\section*{Worked problem: dipolar and interlayer cutoffs in a layered ferromagnet}

\subsection*{Statement}

A model layered ferromagnet consists of square lattices of spins with assumed spin $S=0.5$, assumed $g=2$ and assumed lattice constant $a=0.4$ nm. Within a layer, nearest neighbours are coupled by $-J\,\mathbf S_i\cdot\mathbf S_j$, counted once per bond, with assumed $J=2$ meV. All spins also interact as point dipoles of moment $g\mu_B S$. The layer is magnetised along the in-plane axis $x$, and $z$ is its normal. The temperature is $T=2$ K.

(a) Find the thermal reduction $\Delta S$ of $\langle S^x\rangle$ for an isolated layer.

(b) Now let the in-plane cutoff come from interlayer exchange instead. Each spin has one neighbour directly above and one directly below, with assumed ferromagnetic coupling $J'=0.200$ $\mu$eV. The out-of-plane energy found in (a) is kept, while the wave-vector-dependent dipolar terms and the dipolar fields between layers are omitted. Find $\Delta S$, and the $J'$ at which the two cutoffs are equal.

Use linear spin-wave theory, the leading orders in $ka$, and the limit of weak dipolar coupling, $W_\perp\ll k_BT\ll D/a^2$, with $W_\perp$ and $D$ defined below.

\subsection*{Solution}

\paragraph{Spin-wave energies.} With dimensionless spins, the dipolar energy is
\begin{equation}
H_{\rm d}=-\frac{\mu_0(g\mu_B)^2}{8\pi}\sum_{i\ne j}S_i^\alpha T^{\alpha\beta}(\mathbf R_{ij})S_j^\beta,
\qquad T^{\alpha\beta}=\partial_\alpha\partial_\beta\frac1R .
\end{equation}
Let $C=\sum_{\mathbf R\neq0}(a/R)^3$ be the lattice sum over the layer. It equals $4\zeta(3/2)\beta(3/2)$, where $\beta(s)=\sum_{n\ge0}(-1)^n(2n+1)^{-s}$, so $C=9.034$. At $k=0$, square symmetry gives $T^{xx}=T^{yy}=C/(2a^3)$ and $T^{zz}=-C/a^3$.

The term linear in $k$ comes from large distances, where the sum becomes an integral with density $1/a^2$. The two-dimensional transform of $1/R$ is $2\pi/k$, and $\partial_y^2$ becomes $-k_y^2$. Since $T$ is traceless, the $zz$ term follows from the in-plane ones. With $\phi$ the angle between $\mathbf k$ and the magnetisation,
\begin{equation}
T^{yy}(\mathbf k)=\frac{C}{2a^3}-\frac{2\pi k}{a^2}\sin^2\phi,\qquad
T^{zz}(\mathbf k)=-\frac{C}{a^3}+\frac{2\pi k}{a^2}.
\end{equation}

Expanding $S^x$ to second order in the transverse components gives, up to a constant,
\begin{equation}
H=\frac1{2S}\sum_{\mathbf k}\left(A_y|S^y_{\mathbf k}|^2+A_z|S^z_{\mathbf k}|^2\right),
\end{equation}
where each $A_\alpha$ contains the exchange energy $Dk^2$, with $D=JSa^2$, and a dipolar part proportional to $T^{xx}(0)-T^{\alpha\alpha}(\mathbf k)$. Define
\begin{equation}
W=\frac{\mu_0(g\mu_B)^2S}{a^3},\qquad W_\perp=\frac{3C}{8\pi}W .
\end{equation}
Then
\begin{equation}
A_y=Dk^2+\tfrac12Wka\sin^2\phi,\qquad
A_z=Dk^2+W_\perp-\tfrac12Wka .
\end{equation}
The commutator $[S^y,S^z]=iS^x\simeq iS$ makes each mode a harmonic oscillator of energy $\varepsilon=\sqrt{A_yA_z}$. At small $k$ and $\sin\phi\ne0$, $\varepsilon$ therefore grows as $\sqrt k$.

The data give $D/a^2=1.00$ meV, $W=21.1$ $\mu$eV, $W_\perp=22.7$ $\mu$eV and $k_BT=0.172$ meV.

\paragraph{Thermal reduction.} The oscillator averages of $|S^y_{\mathbf k}|^2$ and $|S^z_{\mathbf k}|^2$ give
\begin{equation}
\Delta S=a^2\!\int\!\frac{d^2k}{(2\pi)^2}\,\frac{A_y+A_z}{2\varepsilon}\,n(\varepsilon),
\qquad n(\varepsilon)=\frac1{e^{\varepsilon/k_BT}-1}.
\label{eq:full}
\end{equation}
The zero-point part is not included in $\Delta S$. Because $k_BT\ll D/a^2$, the quadratic exchange energy is used for all thermal modes and the integral is extended to infinite $k$.

Split the integral at a wave vector $K$ with $W_\perp\ll DK^2\ll k_BT$. Above $K$ both $A_y$ and $A_z$ reduce to $Dk^2$, and the Bose integral gives
\begin{equation}
\Delta S_{>}=\frac{k_BTa^2}{4\pi D}\ln\frac{k_BT}{DK^2}.
\end{equation}
Below $K$, $n\simeq k_BT/\varepsilon$, so the integrand becomes $\tfrac12k_BT(1/A_y+1/A_z)$.

In $A_z$ the linear term can be dropped. Since $Dk^2+W_\perp\ge2k\sqrt{DW_\perp}$, its share is at most $Wa/(4\sqrt{DW_\perp})=0.0350$, which tends to zero in the weak-coupling limit. The $z$ part is then
\begin{equation}
\Delta S_z=\frac{k_BTa^2}{8\pi D}\ln\frac{DK^2}{W_\perp}.
\end{equation}

For the $y$ part write $A_y=Dk(k+k_d\sin^2\phi)$ with $k_d=Wa/(2D)$. The angular average is
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}\frac{d\phi}{p+q\sin^2\phi}=\frac1{\sqrt{p(p+q)}} ,
\label{eq:angle}
\end{equation}
and the remaining integral converges at its lower end:
\begin{equation}
\int_0^K\frac{dk}{\sqrt{k(k+k_d)}}=2\,\mathrm{arsinh}\sqrt{\frac K{k_d}}\;\simeq\;\ln\frac{4K}{k_d}\qquad(K\gg k_d).
\label{eq:radial}
\end{equation}
With $k_d=0$ it would diverge logarithmically. The long-range dipolar term thus removes the infrared divergence, although $A_y$ still vanishes at $k=0$. The result is
\begin{equation}
\Delta S_y=\frac{k_BTa^2}{8\pi D}\ln\frac{DK^2}{\varepsilon_d},\qquad
\varepsilon_d=\frac{Dk_d^2}{16}=\frac{W^2a^2}{64D}.
\end{equation}
In the sum of the three parts $K$ cancels:
\begin{equation}
\boxed{\;\Delta S=\frac{k_BTa^2}{4\pi D}\ln\frac{k_BT}{\Delta_{\rm dip}},\qquad
\Delta_{\rm dip}=\sqrt{W_\perp\varepsilon_d}=\frac{W\sqrt{W_\perp}}{8\sqrt{D/a^2}}\;}
\end{equation}
As $W_\perp\propto W$, the effective cutoff scales as $W^{3/2}/(D/a^2)^{1/2}$.

\paragraph{(a) Isolated layer.} The in-plane cutoff is $\varepsilon_d=6.94$ neV and the effective cutoff is $\Delta_{\rm dip}=0.397$ $\mu$eV. The prefactor $k_BTa^2/(4\pi D)$ is 0.0137, and the logarithm is 6.07. Hence
\begin{equation}
\Delta S=0.0833,
\end{equation}
or 16.7\% of $S$. Numerical integration of Eq.~(\ref{eq:full}), with the linear term in $A_z$ retained, gives 0.0840.

\paragraph{(b) Interlayer cutoff.} With $q$ the phase difference between adjacent layers and $w=J'S$,
\begin{equation}
A_y=Dk^2+2w(1-\cos q)=Dk^2+4w\sin^2\frac q2,\qquad A_z=A_y+W_\perp .
\end{equation}
The average over $q$ has the form of Eq.~(\ref{eq:angle}). With $x=Dk^2$, the integral over $x$ is that of Eq.~(\ref{eq:radial}) with $k_d$ replaced by $4w$, and its value is $\ln(DK^2/w)$. Thus $w$ takes the place of $\varepsilon_d$. For $w\ll W_\perp$ the $z$ part is unchanged, so
\begin{equation}
\Delta S=\frac{k_BTa^2}{4\pi D}\ln\frac{k_BT}{\Delta_{\rm int}},\qquad
\Delta_{\rm int}=\sqrt{W_\perp J'S}.
\end{equation}
Here $J'S=0.100$ $\mu$eV and $\Delta_{\rm int}=1.51$ $\mu$eV, which gives $\Delta S=0.0650$, or 13.0\% of $S$.

The in-plane cutoffs are equal when $J'S=\varepsilon_d$:
\begin{equation}
J'_c=\frac{W^2a^2}{64DS}.
\end{equation}
This is 13.9 neV. The assumed $J'$ is 14.4 times larger, so the interlayer cutoff is the larger one in this model and leaves the smaller thermal reduction. The two reductions differ by
\begin{equation}
\frac{k_BTa^2}{8\pi D}\ln\frac{J'}{J'_c}=0.0183,
\end{equation}
because the ratio of the in-plane cutoffs enters through half a logarithm.

With the interlayer cutoff, $\Delta S$ is larger than in the isolated layer for $J'<J'_c$ and smaller for $J'>J'_c$. The figure shows the two leading-order results against $J'$ at $T=2$ K, with $S$, $g$, $a$ and $J$ held at their assumed values. On the logarithmic axis the interlayer result falls along a straight line, while the isolated-layer value is constant.

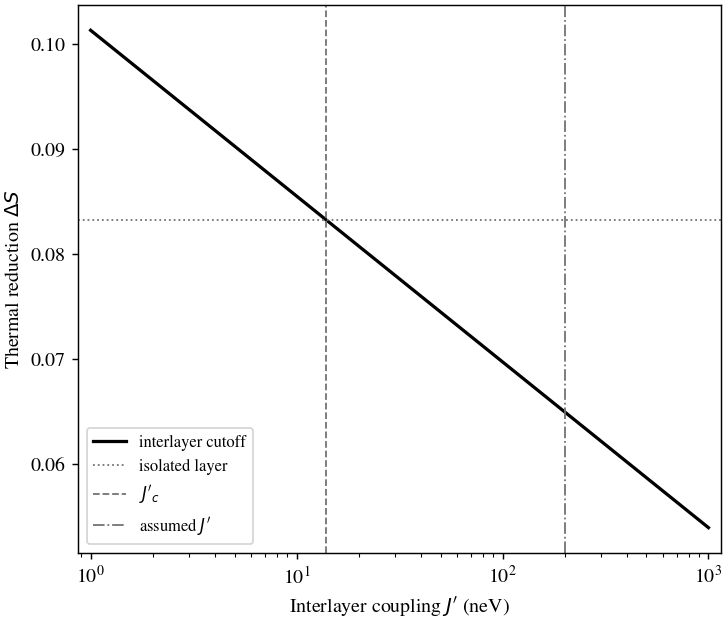

